# Why a drain field cannot die out arbitrarily fast

In a double-gate transistor below threshold, the drain's disturbance decays along the channel as $e^{-ky}$, with $y$ the distance from the drain. This electrostatic model has a 6.8 nm body ($t_s$) of invented permittivity $\epsilon_s=14.7$ between two insulators of thickness $t_i$ and permittivity $\epsilon_i$. The slowest-decaying mode sits where a curve first reaches 1; its scale length is $\Lambda=\pi/k$.

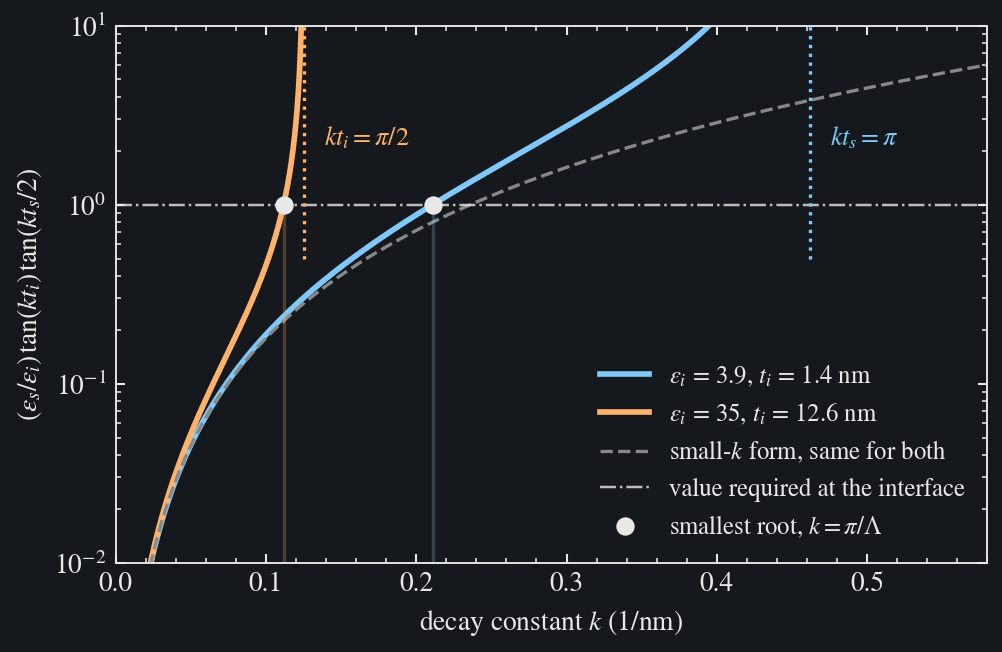

## Existence

**1. Why do the solid curves merge at lower left?**

For small angles, $\tan x\approx x$, so the plotted quantity becomes $\epsilon_s t_i t_s k^2/(2\epsilon_i)$. Only the ratio $t_i/\epsilon_i$ enters, and both insulators share it: they have equal capacitance per area.

**2. Why must each curve have a root to the left of its dotted line?**

Each rises continuously from zero and diverges at its dotted line, so it must cross 1 in between. Changing the positive permittivities moves the crossing but cannot remove it.

## Limits

**3. Why does equal capacitance fail to give equal decay?**

Compare the white markers with the dashed curve's crossing of 1. Since $\tan x>x$ for angles between 0 and $\pi/2$, both true roots lie to its left. The shift is modest for blue but more than half of $k$ for orange, whose thick insulator makes $kt_i$ large. The field spreads sideways through that insulator, a path that capacitance alone does not describe.

**4. Could thinning the body rescue the orange device?**

Barely. As $t_s\to0$, $\tan(kt_s/2)$ vanishes, so $\tan(kt_i)$ must diverge to keep the product at 1. The orange marker then slides only as far as its dotted line, near $k=0.125\ \mathrm{nm^{-1}}$, where $\Lambda=2t_i\approx25$ nm. Convert the marker's present $k$ to $\Lambda$: removing the entire body would shorten it by only about a tenth. What remains is a quarter-wave in each insulator, a mode that needs no semiconductor at all.

Cost: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
